# Pauli repulsion between two closed 1s pairs

**Lecturer:** Take two fragments A and B, each a fixed nucleus with two electrons of opposite spin in one spatial orbital. The nuclear charges are $Z_A$ and $Z_B$, and the nuclei are a distance $R$ apart. The orbitals $a$ and $b$ are real, normalised and frozen: each keeps the shape it has in the isolated fragment. Their overlap $S=\int ab\,d^3r$ satisfies $0<S<1$. We use atomic units, with lengths in bohr and energies in hartree, and the nonrelativistic Hamiltonian

$$\hat H=\sum_{i=1}^{4}h(i)+\sum_{i<j}\frac1{r_{ij}}+\frac{Z_AZ_B}{R},\qquad h=T+V,$$

where $T=-\tfrac12\nabla^2$, $V=-Z_A/r_a-Z_B/r_b$, and $r_a$, $r_b$ are the distances of an electron from the two nuclei.

**Student:** If the orbitals cannot change, what is left to happen apart from electrostatics?

**Lecturer:** Compare two states. The plain product puts electrons 1 and 2 on A and electrons 3 and 4 on B, and is antisymmetric within each pair. The antisymmetrised product changes sign under the exchange of any two of the four electrons. We define the Pauli repulsion $E_{\rm Pauli}$ as the energy of the second state minus that of the first, with both normalised.

## Problem 1. The antisymmetrised product

*Normalise the antisymmetrised product and write it as a determinant of orthonormal orbitals.*

**Solution.**

**Student:** It is the Slater determinant $|a{\uparrow}\,a{\downarrow}\,b{\uparrow}\,b{\downarrow}|$, with the factor $1/\sqrt{4!}$ included. Isn't that normalised already?

**Lecturer:** That factor normalises a determinant of orthonormal spin orbitals, and ours overlap. Remove from $a$ its component along $b$. The remainder $a-Sb$ has squared norm $1-2S^2+S^2=1-S^2$, so

$$c=\frac{a-Sb}{\sqrt{1-S^2}}$$

is normalised and orthogonal to $b$. Subtracting a multiple of one column from another leaves a determinant unchanged. We may therefore replace $a$ by $a-Sb=\sqrt{1-S^2}\,c$ in both spin columns, and each column gives up a factor $\sqrt{1-S^2}$. The normalised state is

$$\Psi_0=\frac{|a{\uparrow}\,a{\downarrow}\,b{\uparrow}\,b{\downarrow}|}{1-S^2}=|c{\uparrow}\,c{\downarrow}\,b{\uparrow}\,b{\downarrow}|.\tag{1}$$

**Student:** You promised frozen orbitals, and now you have deformed $a$ and spared $b$. That favours one fragment.

**Lecturer:** Then take the even-handed pair

$$\psi_\pm=\frac{a\pm b}{\sqrt{2(1\pm S)}}.$$

These are orthonormal and span the same plane as $c$ and $b$, so the two pairs are related by an orthogonal $2\times2$ matrix. Changing from one pair to the other multiplies the Slater determinant by the determinant of that matrix once for each spin, that is, by $(\pm1)^2=1$. The state $\Psi_0$ is the same. It is fixed by the plane that $a$ and $b$ span, whichever orthonormal basis we use to compute with it.

## Problem 2. The frozen density

*Find the electron number density $\rho_0$ of $\Psi_0$. For positive $a$ and $b$, find where it lies below the density $2a^2+2b^2$ of the plain product.*

**Solution.**

**Lecturer:** For a determinant of orthonormal orbitals, the density is the sum of the squares of the occupied orbitals, each counted once per electron. Equation (1) gives

$$\rho_0=2c^2+2b^2=2\,\frac{(a-Sb)^2+(1-S^2)b^2}{1-S^2}.$$

The terms $S^2b^2$ cancel, and

$$\boxed{\rho_0=\frac{2\,(a^2+b^2-2S\,ab)}{1-S^2}}\tag{2}$$

The change from the plain product is

$$\Delta\rho=\rho_0-2a^2-2b^2=\frac{2S^2(a^2+b^2)-4S\,ab}{1-S^2}.\tag{3}$$

**Student:** That negative term looks as if it destroys electrons.

**Lecturer:** Integrate it. The term in $ab$ removes $4S^2/(1-S^2)$ electrons, and the term in $a^2+b^2$ restores the same number. Hence $\int\Delta\rho\,d^3r=0$, and $\rho_0$ holds four electrons.

**Student:** But $\psi_+$ is occupied, and its cross term is positive. Why doesn't it pile up density where the orbitals overlap?

**Lecturer:** It does, but $\psi_-$ is occupied too. The cross term of $2\psi_+^2$ is $+2ab/(1+S)$, and that of $2\psi_-^2$ is $-2ab/(1-S)$. The second has the smaller denominator, and their sum is the $-4S\,ab/(1-S^2)$ of equation (3).

To locate the depletion, put $t=a/b$. Then

$$\Delta\rho=\frac{2S\,b^2}{1-S^2}\,(St^2-2t+S).$$

The quadratic is negative between its roots, so the density is depleted where

$$t_-<\frac ab<t_+,\qquad t_\pm=\frac{1\pm\sqrt{1-S^2}}{S}.\tag{4}$$

Since $t_+t_-=1$, this region contains every point with $a=b$. At such a point equation (2) gives $\rho_0=4a^2/(1+S)$ in place of $4a^2$. Thus "depleted in the overlap region" has a definite meaning: the density falls where the ratio of the two amplitudes lies in the interval (4), and rises where one amplitude outweighs the other by more than $t_+$.

## Problem 3. The one-electron energy

*With $H_{ab}=\int a\,h\,b\,d^3r$, and $H_{aa}$, $H_{bb}$ defined likewise, find the change $\Delta E_1$ in the expectation value of $\sum_i h(i)$ caused by antisymmetrisation.*

**Solution.**

**Lecturer:** The plain product gives $2H_{aa}+2H_{bb}$. The determinant gives $2H_{cc}+2H_{bb}$, where

$$H_{cc}=\frac{H_{aa}-2SH_{ab}+S^2H_{bb}}{1-S^2}.$$

Its one-electron energy is therefore

$$E_1=\frac{2\,(H_{aa}+H_{bb}-2SH_{ab})}{1-S^2}.\tag{5}$$

Subtract $2(H_{aa}+H_{bb})$ and write $H_{\rm av}=(H_{aa}+H_{bb})/2$. The numerator becomes $4S^2H_{\rm av}-4SH_{ab}$, so

$$\boxed{\Delta E_1=-\frac{4S\,(H_{ab}-SH_{\rm av})}{1-S^2}}\tag{6}$$

The derivation used that $h$ is a real, symmetric, spin-free one-electron operator. The same formula therefore gives the separate changes $\Delta T$ and $\Delta V$ when the matrix elements of $T$ or $V$ are inserted.

**Student:** I distrust a result that contains $H_{\rm av}$ by itself. I can change that number by moving the zero of energy.

**Lecturer:** Add a constant $h_0$ to $h$. Then $H_{\rm av}$ gains $h_0$ and $H_{ab}$ gains $Sh_0$, so the combination $\eta=H_{ab}-SH_{\rm av}$ stays the same, and so does $\Delta E_1$.

**Student:** You have not diagonalised anything, though. Could the electrons lower their energy by occupying the eigenfunctions of $h$ in the plane of $a$ and $b$?

**Lecturer:** The secular equation $(H_{aa}-\varepsilon)(H_{bb}-\varepsilon)-(H_{ab}-S\varepsilon)^2=0$ expands to

$$(1-S^2)\varepsilon^2-(H_{aa}+H_{bb}-2SH_{ab})\,\varepsilon+H_{aa}H_{bb}-H_{ab}^2=0.$$

Four electrons fill both levels, and twice the sum of the roots is equation (5) again. For $H_{aa}=H_{bb}$ the levels are

$$\varepsilon_+=H_{aa}+\frac{\eta}{1+S},\qquad \varepsilon_-=H_{aa}-\frac{\eta}{1-S}.$$

If $\eta<0$, the upper level rises by more than the lower one falls, and twice the imbalance is $\Delta E_1$.

**Student:** You said "if". And I see one factor $S$ in front of equation (6), which is not yet a repulsion proportional to $S^2$.

**Lecturer:** Rewrite it as

$$\Delta E_1=k\,\frac{S^2}{1-S^2},\qquad k=4\left(H_{\rm av}-\frac{H_{ab}}{S}\right).\tag{7}$$

The energy rises when $k>0$. It is asymptotically proportional to $S^2$ when $k$ tends to a finite nonzero limit as the fragments separate. To decide either point we need the orbitals.

## Problem 4. Integrals for two 1s orbitals

*Assume as a model that each orbital is a single exponential, $\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$, with the exponent that minimises the energy of its isolated fragment. Find that exponent and the matrix elements in equation (6).*

**Solution.**

**Lecturer:** Such an orbital has kinetic energy $\zeta^2/2$ and $\langle1/r\rangle=\zeta$. By Gauss's law its density $n_\zeta=(\zeta^3/\pi)e^{-2\zeta r}$, taken as a positive unit charge, produces the potential

$$\phi_\zeta(r)=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}.\tag{8}$$

The repulsion of two electrons in the orbital is $\int n_\zeta\phi_\zeta\,d^3r=5\zeta/8$. A fragment of nuclear charge $Z$ therefore has the energy $\zeta^2-2Z\zeta+5\zeta/8$, which is least at

$$\zeta=Z-\tfrac5{16}.\tag{9}$$

Call the exponents of $a$ and $b$ $\alpha$ and $\beta$, and take $\beta>\alpha$. Then $ab=Ne^{-\alpha r_a-\beta r_b}$ with $N=(\alpha\beta)^{3/2}/\pi$.

**Student:** With two centres and two different exponents, won't every integral need its own calculation?

**Lecturer:** One integral generates the ones we need here:

$$W(x,y)=\int\frac{e^{-xr_a-yr_b}}{r_ar_b}\,d^3r=\frac{4\pi\,(e^{-xR}-e^{-yR})}{R\,(y^2-x^2)}.\tag{10}$$

It is the convolution of two functions whose Fourier transforms, at wave number $q$, are $4\pi/(q^2+x^2)$ and $4\pi/(q^2+y^2)$. Their product equals $4\pi/(y^2-x^2)$ times their difference, and transforming back gives equation (10).

Differentiation removes the denominators. The integrals of $e^{-xr_a-yr_b}$ with the weights $1/r_a$, $1/r_b$ and $1$ are, in that order,

$$W_a=-\partial_yW,\qquad W_b=-\partial_xW,\qquad W_0=\partial_x\partial_yW.$$

Put $D=\beta^2-\alpha^2$ and $\delta=e^{-\alpha R}-e^{-\beta R}$. Then

$$U_a=\int\frac{ab}{r_a}\,d^3r=4(\alpha\beta)^{3/2}\left[\frac{2\beta\delta}{RD^2}-\frac{e^{-\beta R}}{D}\right],$$

$$U_b=\int\frac{ab}{r_b}\,d^3r=4(\alpha\beta)^{3/2}\left[\frac{e^{-\alpha R}}{D}-\frac{2\alpha\delta}{RD^2}\right].$$

Direct differentiation gives $Ta=(\alpha/r_a-\alpha^2/2)\,a$, and likewise for $b$. Letting $T$ act to either side, we obtain

$$T_{ab}=\alpha U_a-\tfrac12\alpha^2S=\beta U_b-\tfrac12\beta^2S,\qquad S=\frac{2(\beta U_b-\alpha U_a)}{D}.\tag{11}$$

The remaining elements are $T_{\rm av}=(\alpha^2+\beta^2)/4$ and

$$V_{aa}=-Z_A\alpha-Z_B\phi_\alpha(R),\qquad V_{bb}=-Z_B\beta-Z_A\phi_\beta(R),$$

$$V_{ab}=-Z_AU_a-Z_BU_b.\tag{12}$$

## Problem 5. Sign and scaling

*For these orbitals, find the sign of $\Delta T$ and the limit of $k$ at large $R$.*

**Solution.**

**Lecturer:** Let $\hat{\mathbf r}_a$ and $\hat{\mathbf r}_b$ be the unit vectors pointing from the nuclei to the electron. Then $\nabla a=-\alpha\,\hat{\mathbf r}_a\,a$ and $\nabla b=-\beta\,\hat{\mathbf r}_b\,b$. Integration by parts gives $T_{ab}=\tfrac12\int\nabla a\cdot\nabla b\,d^3r$, so

$$T_{ab}-ST_{\rm av}=\int ab\left[\frac{\alpha\beta}{2}\,\hat{\mathbf r}_a\cdot\hat{\mathbf r}_b-\frac{\alpha^2+\beta^2}{4}\right]d^3r.$$

The bracket is $-\tfrac14$ times the square of a vector. Equation (6), applied to $T$, becomes

$$\Delta T=\frac{S}{1-S^2}\int ab\,\bigl|\alpha\,\hat{\mathbf r}_a-\beta\,\hat{\mathbf r}_b\bigr|^2\,d^3r>0.\tag{13}$$

The kinetic energy rises at every separation $R>0$.

**Student:** That leaves the nuclear attraction. If the displaced density lands near a nucleus, it could repay the whole cost.

**Lecturer:** Take the limit and see. For $\beta>\alpha$ and large $R$, $U_b$ decays as $e^{-\alpha R}$ and $U_a$ as $e^{-\alpha R}/R$. Equation (11) then gives $U_a/S\to0$ and $U_b/S\to D/(2\beta)$. The potentials $\phi(R)$ vanish in the limit, so

$$\frac{H_{ab}}{S}\to-\frac{\alpha^2}{2}-\frac{Z_BD}{2\beta},\qquad H_{\rm av}\to\frac{\alpha^2+\beta^2}{4}-\frac{Z_A\alpha+Z_B\beta}{2}.$$

In equation (7) the terms in $Z_B\beta$ cancel, leaving

$$k_\infty=3\alpha^2+\beta^2-2Z_A\alpha-\frac{2Z_B\alpha^2}{\beta}.\tag{14}$$

The first two terms are kinetic, and the last two come from the nuclear attraction. The limit is finite, so $\Delta E_1\sim k_\infty S^2$ whenever $k_\infty\neq0$. That is the scaling you asked for.

**Student:** But the attraction does enter with a minus sign. Can it win?

**Lecturer:** It can. For two identical fragments, with exponent $\zeta$ and $w=\zeta R$, the equal-exponent limits of our integrals are

$$S=e^{-w}\left(1+w+\tfrac13w^2\right),\qquad U_a=U_b=\zeta e^{-w}(1+w).$$

Now $U_a/S\to0$ and $U_b/S\to0$, so $H_{ab}/S\to-\zeta^2/2$, while $H_{\rm av}\to\zeta^2/2-Z\zeta$. Hence $k_\infty=4\zeta(\zeta-Z)$, which is $-5\zeta/4$ by equation (9). For two identical fragments far apart, antisymmetrisation lowers the one-electron energy. The condition $k>0$ has to be checked for the pair at hand.

## Problem 6. The repulsion between the electrons

*Complete the Pauli repulsion with the change $\Delta E_2$ in the electron–electron energy, and separate it from the electrostatic interaction.*

**Solution.**

**Student:** Then equation (6) cannot be the whole Pauli repulsion. You have rearranged four charges and ignored how they repel one another.

**Lecturer:** For two distributions $f$ and $g$, define

$$(f|g)=\iint\frac{f(\mathbf r_1)\,g(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2.$$

Six such integrals occur: $J_a=(a^2|a^2)$, $J_b=(b^2|b^2)$, $J=(a^2|b^2)$, $L_a=(a^2|ab)$, $L_b=(b^2|ab)$ and $K=(ab|ab)$. The plain product has the electron–electron energy $J_a+J_b+4(a^2|b^2)$. For the determinant (1), the Slater–Condon rules for orthonormal orbitals give

$$E_2=(c^2|c^2)+J_b+4(c^2|b^2)-2(cb|cb).$$

Inserting $c$, we find

$$(c^2|c^2)=\frac{J_a-4SL_a+2S^{2}J+4S^{2}K-4S^3L_b+S^4J_b}{(1-S^2)^2},$$

$$(c^2|b^2)=\frac{J-2SL_b+S^2J_b}{1-S^2},\qquad (cb|cb)=\frac{K-2SL_b+S^2J_b}{1-S^2}.$$

Collect these over the common denominator and subtract the value for the plain product:

$$\Delta E_2=\frac{J_a+J_b+(4-2S^2)J-4S(L_a+L_b)-(2-6S^2)K}{(1-S^2)^2}-J_a-J_b-4(a^2|b^2).\tag{15}$$

The nuclear repulsion is the same in both states, so $E_{\rm Pauli}=\Delta E_1+\Delta E_2$.

**Student:** And where has the ordinary attraction between two ions gone?

**Lecturer:** It is in the plain product. Subtract from the energy of that state the energies $E_A$ and $E_B$ of the isolated fragments. What remains is the Coulomb energy between the two unperturbed charge distributions,

$$E_{\rm es}=\frac{Z_AZ_B}{R}-2Z_B\phi_\alpha(R)-2Z_A\phi_\beta(R)+4(a^2|b^2).\tag{16}$$

The supermolecular interaction energy of the frozen fragments thus decomposes as

$$E_{\rm frz}=\langle\Psi_0|\hat H|\Psi_0\rangle-E_A-E_B=E_{\rm es}+E_{\rm Pauli}.\tag{17}$$

## Problem 7. The two-electron integrals

*Evaluate $J_a$, $J_b$, $J$, $L_a$ and $L_b$ for the exponential orbitals, and enclose $K$ between two bounds.*

**Solution.**

**Lecturer:** The repulsion of two electrons in one orbital, found above, gives $J_a=5\alpha/8$ and $J_b=5\beta/8$. In $J$, $L_a$ and $L_b$, one of the two distributions is a 1s density, whose potential is equation (8). Each term of that potential leads to an integral we already have:

$$J=\phi_\alpha(R)-\frac{\alpha^3}{\pi}\bigl[W_b(2\alpha,2\beta)+\beta W_0(2\alpha,2\beta)\bigr],$$

$$L_a=U_a-N\bigl[W_a(3\alpha,\beta)+\alpha W_0(3\alpha,\beta)\bigr].$$

For a 1s density $n_\kappa$ of any exponent $\kappa$ centred on B, the same step gives

$$\Lambda(\kappa)=(n_\kappa|ab)=U_b-N\bigl[W_b(\alpha,\beta+2\kappa)+\kappa W_0(\alpha,\beta+2\kappa)\bigr],$$

and $L_b=\Lambda(\beta)$.

**Student:** That step is no use for $K$, because neither of its distributions is a 1s density. And $K$ enters equation (15) without a factor $S$ in front, so I won't let you drop it.

**Lecturer:** We trap it from both sides. The Fourier transform of $1/r$ is positive, so $(f|g)$ is an inner product and obeys the Cauchy–Schwarz inequality, $\Lambda(\kappa)^2\le(n_\kappa|n_\kappa)\,K$. Any $\kappa>0$ is allowed. Choose $\kappa=\beta/2$, so that $n_\kappa$ contains the same factor $e^{-\beta r_b}$ as $ab$. Then

$$K\ge K_-=\frac{16\,\Lambda(\beta/2)^2}{5\beta}.\tag{18}$$

For the other side, use the Hardy–Littlewood–Sobolev inequality with its sharp constant. In three dimensions, for any real $f$ with $|f|^{6/5}$ integrable, it states that

$$(f|f)\le C\left(\int|f|^{6/5}\,d^3r\right)^{5/3},\qquad C=\frac43\left(\frac{16}{\pi}\right)^{1/3}.$$

Raising $ab$ to the power $6/5$ multiplies both exponents by $6/5$. Rescaling all lengths by that factor restores the exponents and moves the nuclei to the distance $6R/5$. Writing $S(6R/5)$ for the overlap at that distance, we have $\int(ab)^{6/5}d^3r=N^{1/5}(5/6)^3\,S(6R/5)$, and hence

$$K\le K_+=C\left(\tfrac56\right)^5N^{1/3}\,\bigl[S(6R/5)\bigr]^{5/3}.\tag{19}$$

For $S^2<1/3$, the coefficient of $K$ in equation (15) is negative. Then $K_+$ gives a lower bound and $K_-$ an upper bound on each of $\Delta E_2$, $E_{\rm Pauli}$ and $E_{\rm frz}$.

## Problem 8. The 1s pairs of $\mathrm{H^-}$ and $\mathrm{Li^+}$ in LiH

*Model LiH as one frozen ion pair, with $\mathrm{H^-}$ as A and $\mathrm{Li^+}$ as B. Locate the depleted region at $R$ = 3 bohr. Find the energies at $R$ = 2, 3, 4 and 5 bohr, and decide whether the model has an equilibrium distance.*

**Solution.**

**Lecturer:** With $Z_A$ = 1 and $Z_B$ = 3, equation (9) gives $\alpha$ = 0.6875 and $\beta$ = 2.6875 per bohr. All the numbers that follow belong to this model of frozen single exponentials. At $R$ = 3 bohr, equation (11) gives $S$ = 0.130. By equation (4), the density is depleted where $a/b$ lies between 0.0655 and 15.3. Where $a=b$, it falls by 11.5 percent.

**Student:** So there is a thin slab of missing density halfway between the nuclei?

**Lecturer:** Follow the ratio $a/b$. At the lithium nucleus it is $t_0=(\alpha/\beta)^{3/2}e^{-\alpha R}$ = 0.0164, which is below $t_-$. At the hydrogen nucleus it is $(\alpha/\beta)^{3/2}e^{\beta R}$ = 411, which is above $t_+$. The density therefore rises at both nuclei.

Now move outward from lithium along any straight ray. Up to a constant, $\ln(a/b)=\beta r_b-\alpha r_a$. Since $r_a$ cannot grow faster than $r_b$, this logarithm increases with a slope of at least $\beta-\alpha$. Every ray crosses $t_-$ once and $t_+$ once, so the depleted region is a closed shell around the lithium nucleus.

At a distance $z\le R$ from lithium towards hydrogen, $a/b=t_0e^{(\alpha+\beta)z}$, and the shell extends from 0.409 to 2.02 bohr. In the opposite direction $a/b=t_0e^{(\beta-\alpha)z}$, and it extends from 0.691 to 3.42 bohr.

**Student:** Then density does move onto the nuclei, as I feared. Does the one-electron energy rise for this pair or not?

**Lecturer:** Insert equations (11) and (12) into (6) and (7). The energy changes are converted to electronvolts, with one hartree equal to 27.211 eV.

| $R$ (bohr) | $S$ | $\Delta T$ (eV) | $\Delta V$ (eV) | $\Delta E_1$ (eV) | $k$ (hartree) |
|---|---|---|---|---|---|
| 2 | 0.241 | 11.829 | -3.132 | 8.697 | 5.18 |
| 3 | 0.130 | 3.572 | -1.085 | 2.487 | 5.29 |
| 4 | 0.0681 | 0.997 | -0.309 | 0.688 | 5.43 |
| 5 | 0.0350 | 0.268 | -0.083 | 0.185 | 5.56 |

At each of these distances the nuclear attraction repays part of the kinetic cost, and $\Delta E_1$ stays positive. From the first row to the last, $S^2$ falls by a factor of 47.5, while $k$ grows by 7.3 percent. The factor $S^2$ therefore carries most of the distance dependence. Equation (14) gives $k_\infty$ = 6.21 hartree, so $\Delta E_1$ is positive at large separation as well.

**Student:** The electron–electron term could still cancel it, and you have no more than bounds on $K$.

**Lecturer:** At $R$ = 3 bohr, equations (18) and (19) put $K$ between 0.0144 and 0.0150 hartree. All four distances satisfy $S^2<1/3$, so the bounds carry over to the energies. Here they are in eV, rounded to the digits shown.

| $R$ (bohr) | $E_{\rm Pauli}$ | $E_{\rm es}$ | $E_{\rm frz}$ |
|---|---|---|---|
| 2 | 6.381 to 6.482 | -10.110 | -3.730 to -3.629 |
| 3 | 1.821 to 1.854 | -8.339 | -6.518 to -6.485 |
| 4 | 0.506 to 0.515 | -6.637 | -6.131 to -6.122 |
| 5 | 0.137 to 0.140 | -5.403 | -5.266 to -5.264 |

In every row the upper bound on $E_{\rm Pauli}$ is below $\Delta E_1$, so $\Delta E_2$ is negative. The lower bound is positive, so the cancellation is incomplete.

**Student:** Then both potential-energy changes are negative at these distances, and the repulsion comes from the kinetic energy of equation (13). But the electrostatic energy falls at every step inward in your table. Is the repulsion enough to stop the ions?

**Lecturer:** The upper bound on $E_{\rm frz}$ at 3 bohr lies below its lower bounds at both 2 and 4 bohr. Since $E_{\rm frz}$ is continuous in $R$, it has a minimum between 2 and 4 bohr, so the frozen ion pair has an equilibrium distance in that interval. At 3 bohr, antisymmetrising the two 1s pairs raises the one-electron energy by 2.49 eV. With the electron–electron term included, a Pauli repulsion of between 1.82 and 1.85 eV opposes an electrostatic attraction of 8.34 eV.

Where in that interval does the repulsion stop the ions? The plot shows $E_{\rm es}$ and the bounds on $E_{\rm Pauli}$ and on $E_{\rm frz}=E_{\rm es}+E_{\rm Pauli}$ against $R$, with the exponents frozen at $\alpha$ = 0.6875 and $\beta$ = 2.6875 per bohr; on this scale each pair of bounds nearly coincides. At large $R$ the energy $E_{\rm frz}$ follows the electrostatic attraction, but further in the steep rise of $E_{\rm Pauli}$ turns it upward, leaving a minimum near 3.2 bohr.

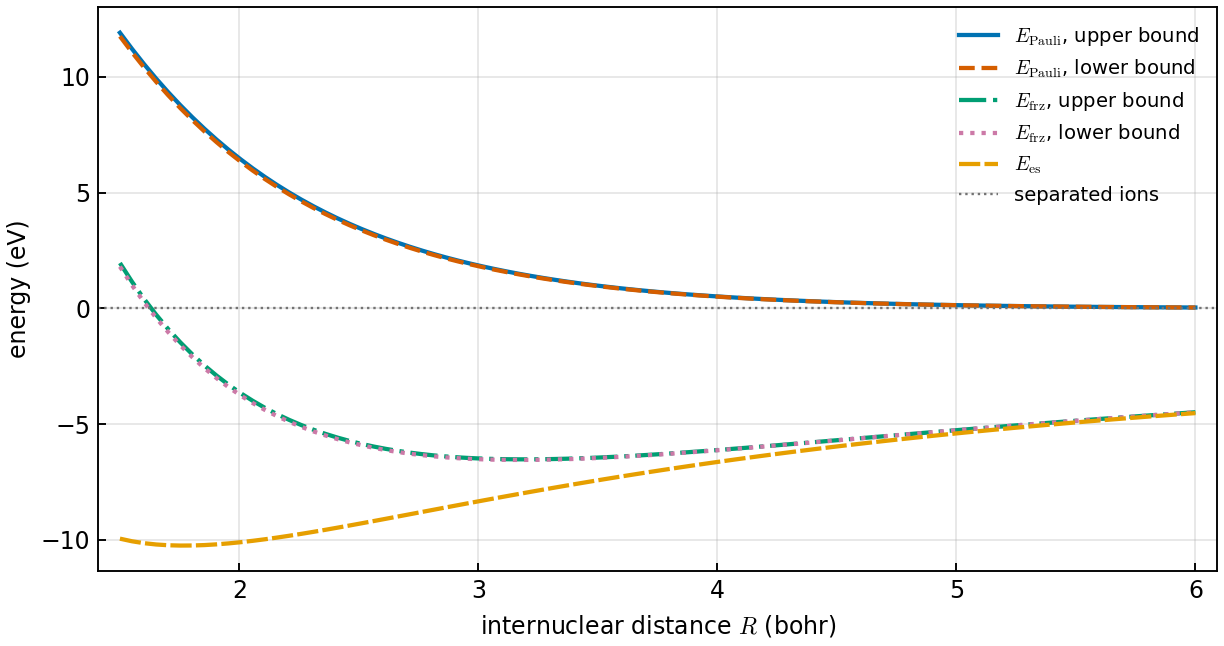

